\section*{Peak deficit of an ALD calorimeter with heat loss}

\subsection*{Statement}

A surface reaction releases the total heat $Q>0$ with first-order rate constant $k$ into a sensor of heat capacity $C$. The sensor relaxes to its surroundings with time constant $\tau$. Let $\theta(t)$ be its temperature rise and let
\begin{equation}
r=k\tau .
\label{eq:r}
\end{equation}
The largest value of the rise and the time at which it occurs are
\begin{equation}
\theta_{\mathrm p}=\frac{Q}{C}\,r^{-1/(r-1)},\qquad
t_{\mathrm p}=\tau\,\frac{\ln r}{r-1},
\label{eq:peak}
\end{equation}
with the limits $\theta_{\mathrm p}=Q/(eC)$ and $t_{\mathrm p}=\tau$ at $r=1$. The time integral of the rise is
\begin{equation}
A=\int_0^\infty\theta(t)\,dt=\frac{Q\tau}{C}
\label{eq:area}
\end{equation}
for every $k>0$. Reading the heat as $C\theta_{\mathrm p}$ therefore gives too small a value, by the fraction
\begin{equation}
D(r)=1-r^{-1/(r-1)},
\label{eq:deficit}
\end{equation}
called here the peak deficit. Reading it as $CA/\tau$ gives $Q$, whatever the rate constant.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The sensor has one uniform temperature. Its rise $\theta$ is measured from the steady temperature before the pulse, so $\theta(0)=0$.
\item Heat leaves the sensor at the rate $C\theta/\tau$, with $C$ and $\tau$ constant.
\item The reaction starts at $t=0$. The unreacted fraction $y$ of the surface sites obeys $dy/dt=-ky$ with $y(0)=1$ and constant $k$.
\item Heat is released in proportion to conversion and enters the sensor without delay. Heat released to the sensor is counted as positive. No other heat source acts, or its contribution has been subtracted.
\end{enumerate}

$Q$ and $C$ may both refer to the whole sensor or both to unit area, since their ratio is what enters $\theta$.

\subsection*{Proof: the temperature transient}

Premise 3 gives $y=e^{-kt}$. By premise 4 the heating power is
\begin{equation}
P(t)=-Q\frac{dy}{dt}=Qk\,e^{-kt},
\label{eq:power}
\end{equation}
whose integral from zero to infinity is $Q$. The energy balance of the sensor is
\begin{equation}
C\frac{d\theta}{dt}=P(t)-\frac{C}{\tau}\,\theta .
\label{eq:balance}
\end{equation}
Multiplying by $e^{t/\tau}/C$ turns the terms in $\theta$ into the derivative of $\theta e^{t/\tau}$. Integration from $0$ to $t$, with $\theta(0)=0$, yields
\begin{equation}
\theta(t)=\frac1C\int_0^t P(t')\,e^{-(t-t')/\tau}\,dt' .
\label{eq:conv}
\end{equation}
Now set $x=t/\tau$ and insert \eqref{eq:power}. For $r\neq1$,
\begin{equation}
\theta=\frac QC\,r e^{-x}\int_0^x e^{-(r-1)u}\,du
=\frac QC\,\frac{r}{r-1}\left(e^{-x}-e^{-rx}\right).
\label{eq:theta}
\end{equation}
For $r=1$ the integrand is 1 and the result is $\theta=(Q/C)\,x e^{-x}$, which is also the limit of \eqref{eq:theta} as $r\to1$.

\subsection*{Proof: the peak}

Differentiating \eqref{eq:theta} gives
\begin{equation}
\frac{d\theta}{dx}=\frac QC\,r e^{-x}\,\frac{r e^{-(r-1)x}-1}{r-1}.
\label{eq:slope}
\end{equation}
The factor in front of the fraction is positive. The fraction equals 1 at $x=0$, and its derivative with respect to $x$ is $-r e^{-(r-1)x}$, which is negative. The fraction thus decreases strictly. It vanishes where $e^{(r-1)x}=r$, that is, at
\begin{equation}
x_{\mathrm p}=\frac{\ln r}{r-1}.
\label{eq:xp}
\end{equation}
This number is positive both for $r>1$ and for $r<1$, because numerator and denominator have the same sign. The slope changes there from positive to negative, so $x_{\mathrm p}$ is the single maximum.

The height follows from the balance without further use of \eqref{eq:theta}. At the maximum $d\theta/dt=0$, so \eqref{eq:balance} gives
\begin{equation}
\theta_{\mathrm p}=\frac{\tau}{C}P(t_{\mathrm p})
=\frac QC\,r e^{-r x_{\mathrm p}} .
\label{eq:height}
\end{equation}
The condition $r=e^{(r-1)x_{\mathrm p}}$ reduces this to
\begin{equation}
\theta_{\mathrm p}=\frac QC\,e^{-x_{\mathrm p}}
=\frac QC\,r^{-1/(r-1)},
\label{eq:expform}
\end{equation}
which proves \eqref{eq:peak} for $r\neq1$. For $r=1$ the function $xe^{-x}$ has its maximum $1/e$ at $x=1$, in agreement with the stated limits.

\subsection*{Proof: the area}

Integrate \eqref{eq:conv} over all $t>0$. The integrand is nonnegative, so Tonelli's theorem permits a change in the order of integration:
\begin{equation}
A=\frac1C\int_0^\infty P(t')\left[\int_{t'}^\infty e^{-(t-t')/\tau}\,dt\right]dt'
=\frac{\tau}{C}\int_0^\infty P(t')\,dt'=\frac{Q\tau}{C}.
\label{eq:tonelli}
\end{equation}
The inner integral equals $\tau$ for every release time $t'$. Each portion of heat therefore contributes to the area in proportion to its size, regardless of when it arrives. This proves \eqref{eq:area}. The step used $P\geq0$ and the finite total $Q$, but not the exponential form of $P$. The area result consequently holds for any nonnegative release profile with total heat $Q$, whereas \eqref{eq:peak} belongs to first-order release.

\subsection*{Consequences}

\paragraph{Dependence on the rate constant.}
The derivative of \eqref{eq:xp} is
\begin{equation}
\frac{dx_{\mathrm p}}{dr}=\frac{1-1/r-\ln r}{(r-1)^2}.
\label{eq:mono}
\end{equation}
The function $\ln r-1+1/r$ has derivative $(r-1)/r^2$ and hence its minimum, zero, at $r=1$. The numerator in \eqref{eq:mono} is therefore negative for $r\neq1$. Since $x_{\mathrm p}$ is continuous at $r=1$, it decreases strictly over all $r>0$. By \eqref{eq:expform} the peak then rises strictly with $k$ at fixed $Q$, $C$ and $\tau$. Two pulses that release equal heat at different rates have different peaks and equal areas.

\paragraph{Fast release.}
For $x_{\mathrm p}>0$ the exponential function satisfies
\begin{equation}
x_{\mathrm p}-\tfrac12x_{\mathrm p}^2<1-e^{-x_{\mathrm p}}<x_{\mathrm p}.
\label{eq:bounds}
\end{equation}
The middle term is $D$. As $r\to\infty$, $x_{\mathrm p}\to0$ and $x_{\mathrm p}\,r/\ln r\to1$, so
\begin{equation}
D(r)\sim\frac{\ln r}{r}\qquad(r\to\infty).
\label{eq:fast}
\end{equation}
The deficit tends to zero, and the peak tends to $Q/C$.

\paragraph{Slow release.}
From \eqref{eq:expform},
\begin{equation}
\frac{C\theta_{\mathrm p}}{Qr}=\exp\left(-\frac{r\ln r}{r-1}\right)\to1\qquad(r\to0),
\label{eq:slow}
\end{equation}
because $r\ln r\to0$. The peak then approaches $Qk\tau/C$: it becomes proportional to the initial heating power $Qk$ and no longer measures $Q$ by itself.

\paragraph{Correction from the peak time.}
Equation \eqref{eq:expform} can be solved for the heat:
\begin{equation}
Q=C\,\theta_{\mathrm p}\,e^{t_{\mathrm p}/\tau}.
\label{eq:correct}
\end{equation}
Under the four premises, the height and time of the peak give $Q$ without prior knowledge of $k$. Because $x_{\mathrm p}$ is strictly monotonic in $r$, the peak time also fixes $k$.

\paragraph{Finite integration window.}
Suppose that the integration stops at $t=W$, and let $X=W/\tau$. Integrating \eqref{eq:balance} from $0$ to $W$ gives
\begin{equation}
\int_0^W\theta\,dt=\frac{\tau}{C}\left[Q\left(1-e^{-rX}\right)-C\theta(W)\right].
\label{eq:window0}
\end{equation}
Insertion of \eqref{eq:theta} and collection of the two exponentials lead to
\begin{equation}
\int_0^W\theta\,dt=\frac{Q\tau}{C}\left(1-m\right),\qquad
m=\frac{r e^{-X}-e^{-rX}}{r-1}\quad(r\neq1).
\label{eq:window}
\end{equation}
The missing fraction $m$ is positive, since it represents the omitted tail of a positive signal, and it depends on $k$. Freedom from kinetic bias thus requires the full integral, or a correction for the tail. For fixed $r$, $m$ vanishes as $W\to\infty$.

\subsection*{Numerical illustration: ZnO growth on a thin lithium tantalate sensor}

The sensor has $\tau=$ 0.1 s. One reaction step of ZnO growth is modelled at two constant precursor pressures. The assumed rate constants are 100 s$^{-1}$ for pulse 1 and 20 s$^{-1}$ for pulse 2. Both pulses release the same assumed heat, 4 J\,m$^{-2}$, into an assumed areal heat capacity of 200 J\,m$^{-2}$\,K$^{-1}$. The temperatures and heats below are results of this model.

Without loss during the release, either pulse would raise the temperature by $Q/C=$ 0.0200 K. Equations \eqref{eq:r}, \eqref{eq:peak} and \eqref{eq:deficit} give:

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Pulse 1 & Pulse 2\\
\hline
$r$ & 10 & 2.0\\
$t_{\mathrm p}$ (s) & 0.0256 & 0.0693\\
$\theta_{\mathrm p}$ (K) & 0.0155 & 0.0100\\
Peak deficit $D$ (\%) & 22.6 & 50\\
Heat read as $C\theta_{\mathrm p}$ (J\,m$^{-2}$) & 3.10 & 2\\
\hline
\end{tabular}
\end{center}

Read from the peaks, the heats differ by a factor of 1.55, although the released heats are equal. The full area is 0.00200 K\,s for both pulses, and $CA/\tau$ returns 4 J\,m$^{-2}$ in each case.

If the record is cut at $W=$ 0.5 s, equation \eqref{eq:window} gives missing fractions of 0.749\,\% for pulse 1 and 1.34\,\% for pulse 2. The uncorrected areas then correspond to 3.97 and 3.95 J\,m$^{-2}$. For each pulse, the loss from truncation is smaller than the peak deficit.

The peak reading $C\theta_{\mathrm p}$ falls further below the released heat than the reading from the truncated area does, at every rate constant plotted. Both are drawn against $k$ for $\tau=$ 0.1 s, $W=$ 0.5 s and a released heat of 4 J\,m$^{-2}$, with the rate constants of the two pulses marked. Both readings rise towards the released heat as $k$ increases, but the truncated area comes close to it at much smaller $k$ than the peak does.

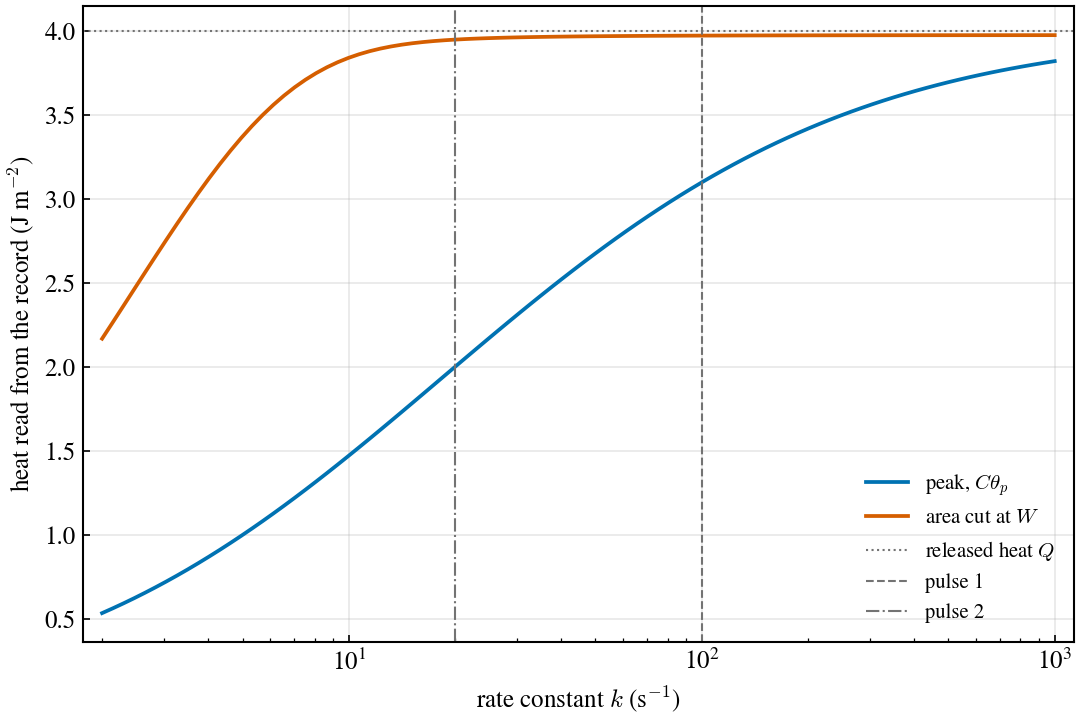

